**The claim under comment.** A silicon waveguide of length $L$ carries one guided mode of vacuum wavelength $\lambda$. A forward-biased p-i-n diode fills a region of cross-section $A$ around the mode with electrons and holes of equal excess density $N$. The steady current that shifts the phase of the mode by $\pi$ is

$$I_\pi=\frac{e\,\lambda\,A}{2\,G\,(A_e+A_h)\,\tau}\tag{1}$$

and $L$ is absent from it. Here $e$ is the elementary charge, $\tau$ the carrier lifetime, $G$ the overlap of the mode with the injected region, and $A_e$, $A_h$ are the index coefficients of electrons and holes. The comments below supply the steps.

**Comment 1: the premises.**

- The excess carriers change the refractive index $n$ of silicon by
$$\Delta n=-(A_eN_e+A_hN_h),\qquad A_e,A_h>0,\tag{2}$$
with $N_e=N_h=N$. The coefficients have the dimension of a volume and are taken at the wavelength $\lambda$.
- $N$ is uniform over the region $A$ and along $L$, and zero elsewhere. Uniform means that the variation of $N$ is dropped from integrals over the region. A small gradient may still carry a diffusion current.
- Excess pairs recombine at the rate $N/\tau$ per volume, with $\tau$ independent of $N$.
- All recombination takes place in the injected region. No electrons leave it towards the p side, no holes leave it towards the n side, and no carriers leave through its end faces.
- Temperature and optical frequency are fixed, and $\Delta n$ is small enough for first-order perturbation theory.

**Comment 2: where the overlap comes from.** The mode responds to $\Delta n$ through its propagation constant $\beta=2\pi n_{\rm eff}/\lambda$, and $G$ is defined by $\Delta n_{\rm eff}=G\,\Delta n$. Maxwell's equations give its value.

Let fields vary as $e^{i(\beta z-\omega t)}$. The unperturbed guide has a real permittivity $\varepsilon(x,y)$ and the mode $\mathbf E_1,\mathbf H_1$ with constant $\beta$. The injected guide has the permittivity $\varepsilon+\delta\varepsilon$ and the mode $\mathbf E_2,\mathbf H_2$ with constant $\beta'$. The curl equations are

$$\nabla\times\mathbf E_1=i\omega\mu_0\mathbf H_1,\qquad \nabla\times\mathbf H_1=-i\omega\varepsilon\,\mathbf E_1,$$

and the same with index 2 and $\varepsilon+\delta\varepsilon$. Form the vector $\mathbf F=\mathbf E_1^*\times\mathbf H_2+\mathbf E_2\times\mathbf H_1^*$ and use $\nabla\cdot(\mathbf a\times\mathbf b)=\mathbf b\cdot\nabla\times\mathbf a-\mathbf a\cdot\nabla\times\mathbf b$:

$$\nabla\cdot\mathbf F=-i\omega\mu_0\mathbf H_1^*\!\cdot\mathbf H_2+i\omega(\varepsilon+\delta\varepsilon)\mathbf E_1^*\!\cdot\mathbf E_2+i\omega\mu_0\mathbf H_1^*\!\cdot\mathbf H_2-i\omega\varepsilon\,\mathbf E_1^*\!\cdot\mathbf E_2 .$$

The magnetic terms cancel, and so do the terms with $\varepsilon$. What remains is $\nabla\cdot\mathbf F=i\omega\,\delta\varepsilon\,\mathbf E_1^*\cdot\mathbf E_2$.

Integrate this over the whole cross-section. The transverse part of the divergence becomes a line integral at infinity, which vanishes because guided fields decay there. The longitudinal part brings down a factor $i(\beta'-\beta)$. Hence

$$(\beta'-\beta)\int F_z\,dS=\omega\int\delta\varepsilon\,\mathbf E_1^*\cdot\mathbf E_2\,dS .$$

The right side already contains one factor $\delta\varepsilon$. To first order the perturbed fields may therefore be replaced by the unperturbed ones on both sides, and $F_z$ becomes $2\,{\rm Re}(\mathbf E\times\mathbf H^*)_z$. With $\delta\varepsilon=2\varepsilon_0 n\,\Delta n$ inside $A$ and $\Delta n_{\rm eff}=(c/\omega)(\beta'-\beta)$,

$$G=\int_A g\,dS,\qquad g(x,y)=\frac{c\,\varepsilon_0\,n\,|\mathbf E(x,y)|^2}{\int{\rm Re}(\mathbf E\times\mathbf H^*)_z\,dS'} .\tag{3}$$

The integral in the denominator runs over the whole cross-section, the one over $g$ covers the injected region.

**Comment 3: $G$ is not a fraction of the power.** The numerator of (3) contains the electric field squared, the denominator the power flow. Their ratio can exceed one, as a symmetric slab shows.

Take a silicon-like core of index $n_1$ and half-thickness $\lambda/2\pi$ between claddings of index $n_2$, with the carriers filling the core. Measure $x$ in units of the half-thickness. The fundamental TE mode has $E_y=\cos ux$ in the core and $E_y=\cos u\;e^{-w(|x|-1)}$ outside. The wave equation gives

$$u^2=n_1^2-n_{\rm eff}^2,\qquad w^2=n_{\rm eff}^2-n_2^2,$$

and continuity of the slope at $|x|=1$ gives $u\tan u=w$. For TE fields $H_x=-\beta E_y/(\omega\mu_0)$, so the power flow density is proportional to $n_{\rm eff}|E_y|^2$, and (3) reduces to

$$G=\frac{n_1}{n_{\rm eff}}\;\frac{1+\dfrac{\sin 2u}{2u}}{1+\dfrac{\sin 2u}{2u}+\dfrac{\cos^2u}{w}} .\tag{4}$$

For assumed indices $n_1=$ 3.5 and $n_2=$ 1.5 the root is $u=$ 1.186, and (4) gives $G=$ 1.025, which is larger than one. The derivative $dn_{\rm eff}/dn_1$, taken from the mode equation at two neighbouring values of $n_1$, has the same value. A number for $G$ in (1) must therefore come from (3) or from such a derivative. A power fraction in its place would be a different quantity.

**Comment 4: from density to phase.** The mode gathers the phase $2\pi n_{\rm eff}L/\lambda$. Injection changes it by

$$\Delta\varphi=\frac{2\pi}{\lambda}\,G\,\Delta n\,L=-\frac{2\pi}{\lambda}\,G\,(A_e+A_h)\,N L .\tag{5}$$

The sign is negative: the injected guide delays the wave less. The condition $|\Delta\varphi|=\pi$ fixes a product,

$$(NL)_\pi=\frac{\lambda}{2\,G\,(A_e+A_h)} .\tag{6}$$

The phase condition determines neither $N$ nor $L$ separately. It sets the number of pairs per unit area seen along the axis of the guide.

**Comment 5: one elementary charge per pair.** Equation (2) counts electrons and holes, so a factor of two in the current may look due. The continuity equations show that it is not.

Let $x$ run across the diode from the p side at $x=0$ to the n side at $x=b$, the direction of the conventional current. The region is a rectangle of width $b$ and height $h$, so that $A=bh$. In the steady state

$$0=\frac1e\frac{dJ_n}{dx}-\frac N\tau,\qquad 0=-\frac1e\frac{dJ_p}{dx}-\frac N\tau .$$

No electrons leave at the p side, so $J_n(0)=0$. No holes leave at the n side, so $J_p(b)=0$. Integration gives

$$J_n(x)=\frac{eNx}{\tau},\qquad J_p(x)=\frac{eN(b-x)}{\tau},\qquad J_n+J_p=\frac{eNb}{\tau} .$$

The sum is the same at every $x$, as charge conservation demands. At the n side electrons carry all of it, at the p side holes do. Each recombining pair takes one electron from one terminal and one hole from the other, and this moves one elementary charge round the circuit. Multiplication by the side area $hL$ gives

$$I=\frac{e\,N\,A\,L}{\tau} .\tag{7}$$

**Comment 6: which lifetime.** Suppose that the side walls of the region, of total perimeter $P$, also recombine pairs at the rate $sN$ per wall area, and that the bulk lifetime is $\tau_b$. Electrons and holes arrive at a wall in equal numbers, so no net current flows into it. The total recombination rate is $N(AL/\tau_b+sPL)$. Written as $NAL/\tau$, it defines

$$\frac1\tau=\frac1{\tau_b}+\frac{sP}{A} .$$

Both contributions grow in proportion to $L$, so (7) keeps its form. The $\tau$ in (1) is this combined lifetime.

**Comment 7: where the length goes.** Equation (7) contains $N$ and $L$ as the same product that (6) fixes. Substitution gives

$$I_\pi=\frac{eA}{\tau}\,(NL)_\pi=\frac{e\,\lambda\,A}{2\,G\,(A_e+A_h)\,\tau},$$

which is (1). A guide of twice the length needs half the density, and it holds the same number of pairs. The same number of pairs recombines at the same total rate.

Uniformity along the axis is not needed for this. Let $N$ depend on $z$ so slowly that the mode follows without reflection or scattering. Then $NL$ is replaced by $\int_0^L N\,dz$ in (5) and in (7) alike, and the quotient of current and phase is unchanged.

**Comment 8: $A$ and $G$ belong to one region.** Let the density vary over the cross-section as $N(x,y)$. By (3) the phase contains $\int gN\,dS$, while the current contains $\int N\,dS$. In (1) the quotient $A/G$ is then replaced by

$$\frac{\int N\,dS}{\int g\,N\,dS} .$$

In a rib guide the carriers may spread into the slab beside the rib. If they fill an extra area $A_w$ with the same density, and this area adds $G_w$ to the overlap, the quotient becomes $(A+A_w)/(G+G_w)$. It exceeds $A/G$ when $A_w/A>G_w/G$. Wings that hold many carriers but little field thus raise the current. To pair the core area with the overlap of a wider region would understate it.

**Comment 9: which premises carry the length independence.** Replace the linear laws by powers: $|\Delta n|=KN^{q}$ for the index and $CN^{r}$ for the recombination rate per volume, with $K$, $C$, $q$ and $r$ positive. The phase condition gives $N=(\lambda/2GKL)^{1/q}$, and the current is

$$I_\pi=e\,A\,L\,C\left(\frac{\lambda}{2GKL}\right)^{r/q}\;\propto\;L^{\,1-r/q} .$$

The length drops out if and only if $r=q$. Linearity of both laws is the case $r=q=1$. With a linear index and a recombination rate that grows faster than $N$, the exponent is negative and a longer device needs less current. The same holds for linear recombination and an index change that grows more slowly than $N$.

Only the line for $r/q=1$ is level when the current $I_\pi$, relative to its value at a reference length $L_0$, is plotted against $L/L_0$ with $\lambda$, $A$, $G$, $K$ and $C$ held fixed. For $r/q=1/2$ the current rises with length, and for $r/q=2$ it falls by the same factor by which the length grows.

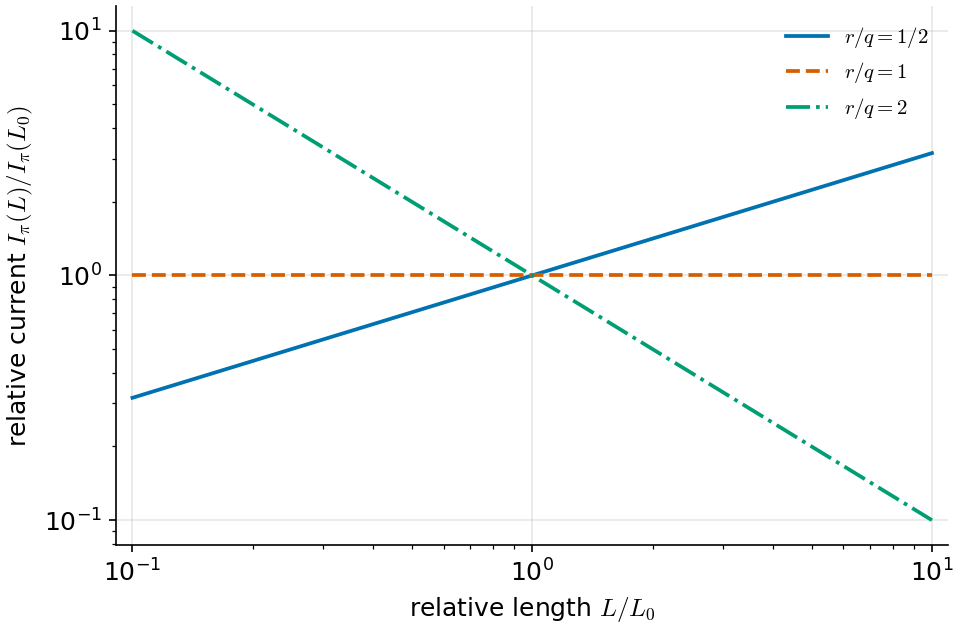

**Comment 10: the absorption at $\pi$.** Let the carriers also add a power absorption coefficient $aN$ to silicon. With the time factor $e^{-i\omega t}$ this is an imaginary index $i\,aN\lambda/4\pi$ beside $\Delta n$. The derivation in Comment 2 put no reality condition on $\delta\varepsilon$, so $G$ multiplies both parts. To first order the absorption leaves the phase (5) as it is, and the mode acquires the power absorption coefficient $G\,aN$. With (6), the factor by which the carriers reduce the transmitted power at a $\pi$ shift is

$$T_\pi=\exp\!\left[-G\,a\,(NL)_\pi\right]=\exp\!\left[-\frac{a\,\lambda}{2(A_e+A_h)}\right] .$$

Length, area, overlap and lifetime have all cancelled. Under these premises a change of geometry can lower the current, but it leaves this loss unchanged.

**Comment 11: what "steady" demands.** Switch a constant current $I$ on at $t=0$ and let every injected pair enter the region. The pair balance is

$$\frac{dN}{dt}=\frac{I}{eAL}-\frac N\tau,\qquad N(0)=0,$$

with the solution $N(t)=(I\tau/eAL)\,(1-e^{-t/\tau})$. Since the phase is proportional to $N$,

$$|\Delta\varphi(t)|=\pi\,\frac{I}{I_\pi}\left(1-e^{-t/\tau}\right) .$$

For $I=I_\pi$ the shift approaches $\pi$ without reaching it in finite time. For $I>I_\pi$ it passes $\pi$ at $t=\tau\ln[I/(I-I_\pi)]$. The stored charge at the $\pi$ shift, $Q_\pi=I_\pi\tau=eA(NL)_\pi$, does not depend on the lifetime. A longer lifetime lowers the holding current and slows the approach in the same proportion.

**Comment 12: numbers for a 3 µm rib.** The model guide is a silicon rib of height 3 µm with a carrier lifetime of 100 ns, used at $\lambda=$ 1.55 µm. The carriers fill a rectangle of this height and of an assumed width of 3 µm, so $A=$ 9 µm². The assumed overlap is $G=$ 0.9. The assumed index coefficients are $A_e=$ 1.0 × 10⁻²¹ cm³ and $A_h=$ 3.0 × 10⁻²¹ cm³. The results belong to this model.

Equation (6) gives $(NL)_\pi=$ 2.15 × 10¹⁶ cm⁻². The stored charge is $Q_\pi=$ 310 pC, and division by the lifetime gives

$$I_\pi=\frac{Q_\pi}{\tau}=$$ 3.10 mA.

For three lengths the density follows from (6), the index change from (2), and the current from (7):

| $L$ (mm) | $N$ (cm⁻³) | $\Delta n$ | $I$ (mA) |
|---|---|---|---|
| 1 | 2.15 × 10¹⁷ | −8.61 × 10⁻⁴ | 3.10 |
| 2 | 1.08 × 10¹⁷ | −4.31 × 10⁻⁴ | 3.10 |
| 4 | 5.38 × 10¹⁶ | −2.15 × 10⁻⁴ | 3.10 |

Density and index change fall as $1/L$, while the current keeps the value given by (1).